\section*{Logarithmic transmission of a deep trench}

A neutral particle that enters a trench with non-absorbing walls either reaches the bottom or returns through the mouth. The transmission probability $K$ is the fraction that reaches the bottom. We derive the balance equation for the particle flux on the walls, turn it into a minimum principle, and use that principle to enclose $K$ between two closed-form bounds. For a trench of width $w$ and depth $d$, both bounds approach $(w/d)\ln(d/w)$ at large depth. It follows that no Knudsen diffusivity independent of depth can describe the transport.

\subsection*{Premises and notation}

\begin{enumerate}
\item The trench is the gap between two plane parallel walls of spacing $w$ and depth $d$. It is infinitely long in the third direction.
\item The flow is free-molecular. Particles do not collide with one another, feel no force, and fly in straight lines between the walls.
\item The walls neither consume nor produce particles. A particle that strikes a wall is re-emitted from the point of impact according to the cosine law, whatever its direction of arrival.
\item Above the mouth is a Maxwellian gas at rest, with number density $c_0$, temperature $T$ and particle mass $m$. A particle that leaves through the mouth rejoins this reservoir.
\item A particle that crosses the bottom plane does not return. This plane is an opening into vacuum or a floor that consumes every particle reaching it.
\item The state is steady and the geometry is fixed.
\end{enumerate}

By the kinetic theory of gases, the reservoir sends through the mouth a uniform flux with a cosine distribution of directions and the magnitude
\begin{equation}
\Gamma_0=\frac{c_0\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}} .
\label{eq:influx}
\end{equation}
Per unit length of trench, $\Gamma_0 w$ particles enter in unit time and $K\Gamma_0 w$ reach the bottom. The flux on the bottom plane, averaged over the width, is therefore $K\Gamma_0$.

We measure lengths in units of $w$. The depth coordinate $x$ is zero at the mouth and increases downward to the aspect ratio $L$ at the bottom. We write
\begin{equation}
L=\frac{d}{w},\qquad s=\sqrt{1+L^2}.
\end{equation}
A straight path does not depend on the speed at which it is travelled, so $K$ is a function of $L$ and is independent of mass and temperature.

\subsection*{The distribution of a single hop}

The cosine law states that a particle leaves a surface into the solid angle $\mathrm{d}\Omega$ with probability $\cos\theta\,\mathrm{d}\Omega/\pi$, where $\theta$ is measured from the surface normal. Motion along the length of the trench does not change the depth, so we integrate it out.

Let $\psi$ be the angle between the flight direction and the plane of the trench cross section. Let $\varphi$ be the angle between the wall normal and the projection of the flight direction on that plane. Both angles run from $-\pi/2$ to $\pi/2$, and
\begin{equation}
\cos\theta=\cos\psi\cos\varphi,\qquad
\mathrm{d}\Omega=\cos\psi\,\mathrm{d}\psi\,\mathrm{d}\varphi .
\end{equation}
The probability of leaving within $\mathrm{d}\varphi$ is then
\begin{equation}
\frac{\cos\varphi\,\mathrm{d}\varphi}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,\mathrm{d}\psi
=\frac12\cos\varphi\,\mathrm{d}\varphi .
\end{equation}
While it crosses the gap, the particle changes its depth by $u=\tan\varphi$. We call this displacement a hop. With $\cos\varphi=(1+u^2)^{-1/2}$ and $\mathrm{d}\varphi=\mathrm{d}u/(1+u^2)$, the probability density of hops is
\begin{equation}
G(u)=\frac{1}{2(1+u^2)^{3/2}} .
\label{eq:kernel}
\end{equation}
This kernel is positive and even, and it falls off as $1/(2|u|^3)$ for long hops.

Four antiderivatives will be needed. With $r=\sqrt{1+u^2}$, differentiation confirms that
\begin{equation}
\begin{aligned}
\int\frac{\mathrm{d}u}{r^3}&=\frac{u}{r}, &
\int\frac{u\,\mathrm{d}u}{r^3}&=-\frac1r,\\
\int\frac{u^2\,\mathrm{d}u}{r^3}&=\operatorname{arsinh}u-\frac{u}{r},\qquad &
\int\frac{u^3\,\mathrm{d}u}{r^3}&=r+\frac1r ,
\end{aligned}
\label{eq:anti}
\end{equation}
where $\operatorname{arsinh}u=\ln(u+r)$. The first of these shows that $G$ integrates to one over the whole line. It also gives the probability $E(x)$ that a hop carries the particle farther than $x$ in one chosen direction. We record $E$ together with its own integral $P$:
\begin{equation}
\begin{aligned}
E(x)&=\int_x^\infty G(u)\,\mathrm{d}u=\frac12\left(1-\frac{x}{\sqrt{1+x^2}}\right),\\
P(x)&=\int_x^\infty E(x')\,\mathrm{d}x'=\frac12\left(\sqrt{1+x^2}-x\right).
\end{aligned}
\label{eq:EP}
\end{equation}

\subsection*{The balance on the walls}

The geometry and the source are symmetric under exchange of the two walls, so both walls receive the same flux. We write it as $\Gamma_0 n(x)$. By premise 3 it is also the flux that each wall emits at depth $x$.

The two openings can be put on the same footing as the walls. A surface that emits a flux $\Gamma$ by the cosine law has the radiance $\Gamma/\pi$ in every direction, radiance being the particle current per unit solid angle and per unit area normal to the ray. In collisionless, force-free flight the radiance is constant along a ray.

Imagine the walls continued upward to $x=-\infty$, and let the continuations emit the prescribed flux $\Gamma_0$ and absorb whatever strikes them. A ray traced backward from the mouth ends on one of them, unless it is parallel to the walls, and such rays fill zero solid angle. The mouth thus receives the radiance $\Gamma_0/\pi$ from all upward directions, which is what the reservoir supplies. In the same way, continuations below the bottom that absorb everything and emit nothing reproduce premise 5. We therefore extend $n$ to the whole line by
\begin{equation}
n(x)=1\quad(x<0),\qquad n(x)=0\quad(x>L).
\label{eq:outside}
\end{equation}
The normalisation agrees with Eq.~\eqref{eq:influx}: the two upper continuations send $2\Gamma_0 wP(0)=\Gamma_0 w$ particles through the mouth per unit time and length.

A strip $\mathrm{d}x'$ of one wall emits $\Gamma_0 w\,n(x')\,\mathrm{d}x'$ particles per unit time and length. The fraction $G(x-x')\,\mathrm{d}x$ of them lands on the strip $\mathrm{d}x$ of the opposite wall. Summing over all emitting strips and equating arrival with emission gives
\begin{equation}
n(x)=\int_{-\infty}^{\infty}G(x-x')\,n(x')\,\mathrm{d}x',\qquad 0<x<L .
\label{eq:balance}
\end{equation}
Inserting Eq.~\eqref{eq:outside} separates the direct supply from the re-emitted supply:
\begin{equation}
n(x)=E(x)+\int_0^L G(x-x')\,n(x')\,\mathrm{d}x' .
\label{eq:clausing}
\end{equation}
The kernel in the last integral has the total weight $1-E(x)-E(L-x)$, which is less than $1-E(L)$. Each successive substitution in Eq.~\eqref{eq:clausing} therefore shrinks the largest difference between two trial profiles by at least the factor $1-E(L)<1$. By the contraction mapping theorem, the equation has one bounded solution, and that solution is continuous inside the trench.

A particle emitted at $x<L$ crosses the bottom plane on its next flight with probability $E(L-x)$. Adding both walls and dividing by the inflow $\Gamma_0 w$, we obtain
\begin{equation}
K=2\int_{-\infty}^{L}n(x)\,E(L-x)\,\mathrm{d}x
=(s-L)+2\int_0^L n(x)\,E(L-x)\,\mathrm{d}x .
\label{eq:K}
\end{equation}
The term $s-L=2P(L)$ comes from $x<0$. It is the fraction that flies from mouth to bottom without touching a wall. Since $s-L=1/(s+L)$, it approaches $1/(2L)$ in a deep trench and contains no logarithm. The remaining term requires the wall profile $n$, which the next step allows us to bypass.

\subsection*{Transmission as a minimum}

Call a function $f$ admissible if it is bounded, is piecewise continuous, and takes the outside values of Eq.~\eqref{eq:outside}. The true profile $n$ is admissible. Define
\begin{equation}
B[f,g]=\iint G(x-x')\,[f(x)-f(x')]\,[g(x)-g(x')]\,\mathrm{d}x\,\mathrm{d}x',
\qquad Q[f]=B[f,f],
\label{eq:form}
\end{equation}
with both integrals over the whole line. The form $B$ is symmetric and linear in each argument, and $Q$ cannot be negative because $G$ is positive.

For admissible functions the integral converges. Pairs of points that are both above the mouth, or both below the bottom, contribute nothing. Pairs with at least one point inside the trench carry a total weight of at most $2L$. Pairs with one point above the mouth and the other below the bottom carry the weight $2P(L)$.

We now show in three steps that $K$ is the least value of $Q$.

\paragraph{Step 1: the balance as an orthogonality condition.}
Let $h$ be bounded, piecewise continuous and zero outside the trench. Split $B[n,h]$ into the term with $h(x)$ and the term with $h(x')$. Exchanging the names $x$ and $x'$ shows that the two are equal, because $G$ is even. Since $G$ integrates to one,
\begin{equation}
B[n,h]=2\int_0^L h(x)\left[n(x)-\int_{-\infty}^{\infty}G(x-x')\,n(x')\,\mathrm{d}x'\right]\mathrm{d}x=0 .
\label{eq:orth}
\end{equation}
The bracket vanishes by Eq.~\eqref{eq:balance}.

\paragraph{Step 2: the true profile minimises $Q$.}
For any admissible $f$, the difference $h=f-n$ is zero outside the trench. Equation~\eqref{eq:orth} removes the cross term in the expansion of $Q[n+h]$, leaving
\begin{equation}
Q[f]=Q[n]+2B[n,h]+Q[h]=Q[n]+Q[h]\ge Q[n].
\end{equation}

\paragraph{Step 3: the minimum equals $K$.}
Let $\chi$ be the step function equal to one for $x<L$ and zero for $x>L$. It is admissible, so Eq.~\eqref{eq:orth} with $h=\chi-n$ gives $Q[n]=B[n,\chi]$. The difference $\chi(x)-\chi(x')$ vanishes unless the two points lie on opposite sides of the bottom plane. The two possible orderings contribute equally, and $n=0$ below the bottom. Hence
\begin{equation}
Q[n]=2\int_{-\infty}^{L}\mathrm{d}x\,n(x)\int_L^\infty G(x'-x)\,\mathrm{d}x'
=2\int_{-\infty}^{L}n(x)\,E(L-x)\,\mathrm{d}x ,
\end{equation}
which is Eq.~\eqref{eq:K}. We have proved that
\begin{equation}
K=\min_{f\ \mathrm{admissible}}Q[f].
\label{eq:min}
\end{equation}

To use this principle, sort the pairs of points by their separation. Put $x'=x+u$ and combine positive and negative $u$:
\begin{equation}
Q[f]=\int_0^\infty\frac{S_f(u)}{(1+u^2)^{3/2}}\,\mathrm{d}u,\qquad
S_f(u)=\int_{-\infty}^{\infty}[f(x)-f(x+u)]^2\,\mathrm{d}x .
\label{eq:sorted}
\end{equation}
Any particular admissible profile now yields an upper bound on $K$. Any inequality for $S_f$ from below that holds for all admissible profiles yields a lower bound.

\subsection*{Upper bound from a linear profile}

Take the ramp $f(x)=1-x/L$ inside the trench. The difference $f(x)-f(x+u)$ is zero outside $-u<x<L$, and this interval splits into three parts.

For $u\le L$, the difference rises linearly from zero to $u/L$ over a length $u$, stays at $u/L$ over a length $L-u$, and falls linearly to zero over a length $u$. The square of a linear rise or fall averages to one third of its peak value, so
\begin{equation}
S_f(u)=\frac{u^2}{L^2}\left(L-u+\frac{2u}{3}\right)=\frac{u^2}{L}-\frac{u^3}{3L^2},\qquad u\le L .
\label{eq:Sshort}
\end{equation}
For $u\ge L$, the difference rises to one over a length $L$, stays at one over a length $u-L$, and falls over a length $L$. Thus
\begin{equation}
S_f(u)=u-L+\frac{2L}{3}=u-\frac{L}{3},\qquad u\ge L .
\label{eq:Slong}
\end{equation}
Insert both expressions in Eq.~\eqref{eq:sorted} and integrate with Eq.~\eqref{eq:anti}. Calling the result $K_+$, we find
\begin{equation}
K_+=\frac1L\left(\operatorname{arsinh}L-\frac Ls\right)
-\frac{1}{3L^2}\left(s+\frac1s-2\right)
+\frac1s-\frac L3\left(1-\frac Ls\right).
\end{equation}
The terms $-1/s$ and $+1/s$ cancel. With $L^2=(s-1)(s+1)$, the two terms that carry the factor $-1/3$ combine as
\begin{equation}
\frac{s-1}{s(s+1)}+\left(L-s+\frac1s\right)=\frac{2}{s+1}-(s-L).
\end{equation}
The upper bound is therefore
\begin{equation}
K\le K_+(L)=\frac{\operatorname{arsinh}L}{L}+\frac{s-L}{3}-\frac{2}{3(s+1)} .
\label{eq:upper}
\end{equation}

\subsection*{Lower bound for every profile}

For any admissible $f$, the difference $f(x)-f(x+u)$ again vanishes outside $-u<x<L$, an interval of length $L+u$. Its integral is fixed by the outside values, because the contributions from inside the trench cancel:
\begin{equation}
\int_{-u}^{L}[f(x)-f(x+u)]\,\mathrm{d}x
=\int_{-u}^{0}f(x)\,\mathrm{d}x-\int_{L}^{L+u}f(x)\,\mathrm{d}x=u .
\end{equation}
By the Cauchy--Schwarz inequality, the square of the integral of a function over an interval is at most the length of the interval times the integral of its square. Here this reads $u^2\le(L+u)\,S_f(u)$. The inequality holds in particular for $f=n$, and so
\begin{equation}
K\ge K_-(L)=\int_0^\infty\frac{u^2\,\mathrm{d}u}{(L+u)(1+u^2)^{3/2}} .
\label{eq:lowerint}
\end{equation}

To evaluate the integral, use the partial fractions
\begin{equation}
\frac{u^2}{(L+u)(1+u^2)}=\frac{1}{s^2}\left[\frac{L^2}{L+u}+\frac{u-L}{1+u^2}\right]
\end{equation}
and multiply by the remaining factor $(1+u^2)^{-1/2}$. By Eq.~\eqref{eq:anti}, the second term in the bracket then integrates to $1-L$. For the first term, the identity $(L+u)^2+(Lu-1)^2=s^2(1+u^2)$ gives
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}u}\operatorname{arsinh}\frac{Lu-1}{L+u}=\frac{s}{(L+u)\sqrt{1+u^2}} .
\end{equation}
The argument of the inverse hyperbolic sine runs from $-1/L$ at $u=0$ to $L$ as $u\to\infty$. The lower bound is therefore
\begin{equation}
K_-(L)=\frac{L^2}{s^3}\left(\operatorname{arsinh}L+\operatorname{arsinh}\frac1L\right)-\frac{L-1}{s^2} .
\label{eq:lower}
\end{equation}
Under premises 1 to 6, the enclosure $K_-\le K\le K_+$ holds at every aspect ratio. Both bounds tend to one as $L\to0$, so a trench of vanishing depth transmits everything.

\subsection*{The deep-trench limit}

As $L\to\infty$, the difference $\operatorname{arsinh}L-\ln 2L$ tends to zero. In the upper bound, $L(s-L)\to1/2$ and $L/(s+1)\to1$, so the last two terms of $LK_+$ tend to $1/6-2/3=-1/2$. In the lower bound, $L^3/s^3=1+O(L^{-2})$, $\operatorname{arsinh}(1/L)\to0$ and $L(L-1)/s^2\to1$. Writing $o(1)$ for terms that vanish in the limit, we have
\begin{equation}
LK_-=\ln 2L-1+o(1),\qquad LK_+=\ln 2L-\frac12+o(1).
\label{eq:limits}
\end{equation}
The two bounds share the same logarithm with the same coefficient, and $LK$ lies between them. Consequently
\begin{equation}
K=\frac{w}{d}\left[\ln\frac{d}{w}+C\right],\qquad
\ln2-1+o(1)\le C\le\ln2-\frac12+o(1).
\label{eq:result}
\end{equation}
The term $C$ may depend on $L$, but its limiting bounds are the constants −0.307 and 0.193. Dividing by the growing logarithm gives the result
\begin{equation}
K\sim\frac{w}{d}\ln\frac{d}{w}\qquad\text{as}\quad\frac{d}{w}\to\infty ,
\label{eq:asym}
\end{equation}
in the sense that the ratio of the two sides tends to one. The relative correction is $C/\ln(d/w)$. If the floor loses a fixed volume for each arriving particle, its width-averaged etch rate in this geometry is proportional to $K\Gamma_0$ and follows the same dependence on aspect ratio.

The bounds $LK_-$ and $LK_+$ straighten into parallel rising lines when plotted against the aspect ratio $L$ on a logarithmic axis. Their separation tends to $1/2$, and the leading term $\ln L$, which lies below both in a shallow trench, runs between them in a deep one. The product $LK$ is confined between the two bounds, so it cannot level off as it would if $K$ fell as $1/L$.

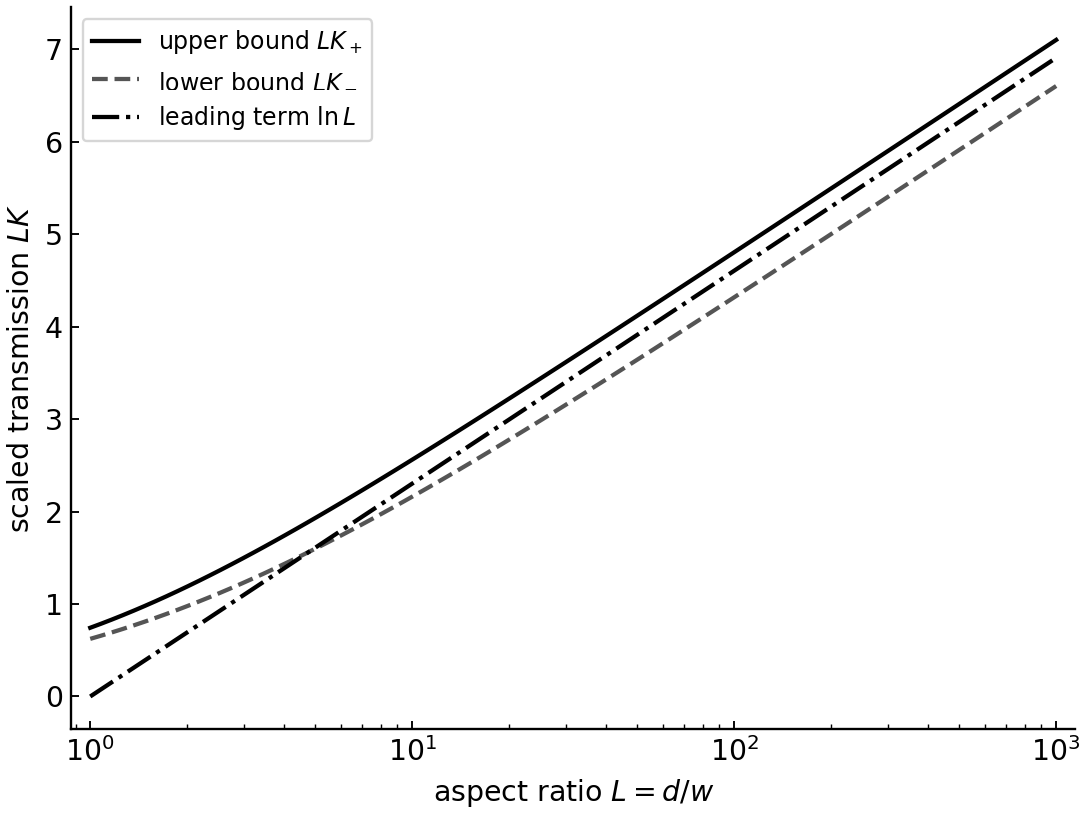

\subsection*{Why no depth-independent diffusivity exists}

Suppose that the transport obeyed Fick's law with a constant diffusivity $D$, set by the width and the mean speed. The density difference between the reservoir and the sink is $c_0$, so the steady flux would be $Dc_0/d$. Equating this with the actual flux $Kc_0\bar v/4$ defines the effective diffusivity
\begin{equation}
D_{\mathrm{eff}}=\frac{\bar v d}{4}\,K=\frac{\bar v w}{4}\left[\ln\frac{d}{w}+C\right].
\label{eq:Deff}
\end{equation}
At fixed width, $D_{\mathrm{eff}}$ grows without bound as the depth increases. No constant $D$ can reproduce it.

Adding entrance and exit resistances does not change this conclusion. With a total end resistance $R\ge0$, Fick's law gives the flux $c_0/(d/D+R)$, which is at most $Dc_0/d$. The product $LK$ would then stay below or at $4D/(\bar v w)$, in contradiction with the lower bound in Eq.~\eqref{eq:limits}.

The cause lies in the long hops. Equations~\eqref{eq:Sshort} and \eqref{eq:Slong} both satisfy $S_f\le u^2/L$; for the second, the difference $u^2/L-u+L/3$ equals $(u-L/2)^2/L+L/12$ and is positive. Together with the Cauchy--Schwarz bound, this gives for any positive, even hop density $\tilde G$ used in Eq.~\eqref{eq:form}
\begin{equation}
2\int_0^\infty\frac{L}{L+u}\,u^2\,\tilde G(u)\,\mathrm{d}u
\;\le\;L\min Q\;\le\;2\int_0^\infty u^2\,\tilde G(u)\,\mathrm{d}u .
\end{equation}
If the mean square hop on the right were finite, the left side would tend to it by monotone convergence. The minimum of $Q$ would then fall as $1/L$, as Fick's law requires. For the actual kernel, the contribution to the mean square from hops no longer than $U$ is
\begin{equation}
M(U)=2\int_0^U u^2G(u)\,\mathrm{d}u
=\operatorname{arsinh}U-\frac{U}{\sqrt{1+U^2}}
=\ln2U-1+o(1),
\label{eq:moment}
\end{equation}
which diverges as $U\to\infty$. The probability of a long hop falls as $u^{-3}$ while its weight grows as $u^2$, so each decade of long hops adds the same amount in the limit. Comparison with Eq.~\eqref{eq:limits} shows that $LK$ and $M(L)$ differ by a bounded term. The effective diffusivity is thus set, to leading order, by the mean square hop cut off at the depth of the trench, and this is how the depth enters it.

\subsection*{Illustration: CF$_2$ in a slit through an oxide--nitride stack}

Consider CF$_2$, of mass 50 amu, in a slit of width 150 nm through a stack 6 $\mu$m deep. The aspect ratio is 40. As a model, we treat the oxide and nitride layers as one plane wall that re-emits every CF$_2$ molecule diffusely, and the floor as a complete sink. We assume a gas temperature of 350 K and a CF$_2$ partial pressure of 0.04 Pa above the mouth, with $c_0=p/(k_BT)$ for the pressure $p$. The numbers below belong to this model.

Equations~\eqref{eq:lower} and \eqref{eq:upper} place $K$ between 0.0857 and 0.0975. The leading term, Eq.~\eqref{eq:asym}, gives 0.0922, which lies inside this interval.

To locate $K$ within the interval, divide the depth into $N$ cells of length $\delta=L/N$ and give the wall profile a constant value $n_i$ in cell $i=1,\dots,N$. Integrate Eq.~\eqref{eq:clausing} over each cell. Since $P'=-E$ and $P''=G$, with $P$ given by Eq.~\eqref{eq:EP} for either sign of its argument, the result is the linear system
\begin{equation}
\begin{gathered}
\delta\,n_i-\sum_{j=1}^{N}A_{i-j}\,n_j=b_i,\qquad
b_i=P\big((i-1)\delta\big)-P(i\delta),\\
A_k=P\big((k+1)\delta\big)-2P(k\delta)+P\big((k-1)\delta\big).
\end{gathered}
\end{equation}
Equation~\eqref{eq:K} becomes
\begin{equation}
K_N=s-L+2\sum_{i=1}^{N}n_i\,b_{N+1-i}.
\end{equation}
The linear system is Eq.~\eqref{eq:orth} restricted to functions that are constant in each cell, and $\chi$ is such a function. Steps 1 to 3 therefore show that $K_N$ is the least value of $Q$ among these staircase profiles, and hence another upper bound on $K$. With 80 cells it is 0.0953, and with 160 cells it is 0.0946. We take the latter value for $K$. The direct flight contributes 0.0125 to it, or 13 percent of the transmitted molecules; the rest arrive after at least one wall collision.

Equation~\eqref{eq:influx} gives a mean speed of 385 m/s and a flux into the mouth of 797 molecules per nm$^2$ per second. The floor receives on average 75 molecules per nm$^2$ per second. By Eq.~\eqref{eq:Deff}, the effective diffusivity is 0.55 cm$^2$/s, with the closed-form bounds 0.495 and 0.563 cm$^2$/s.

For the same slit at the intermediate depth of 1.5 $\mu$m, the bounds on $D_{\mathrm{eff}}$ are 0.312 and 0.370 cm$^2$/s. The two intervals do not overlap, although the gas, the walls and the width are unchanged. A constant diffusivity fitted at the intermediate depth and used in the flux $Dc_0/d$ at the full depth would predict a transmission of at most 0.0640, against the lower bound of 0.0857. It would underestimate the CF$_2$ supply to the floor by at least 25 percent.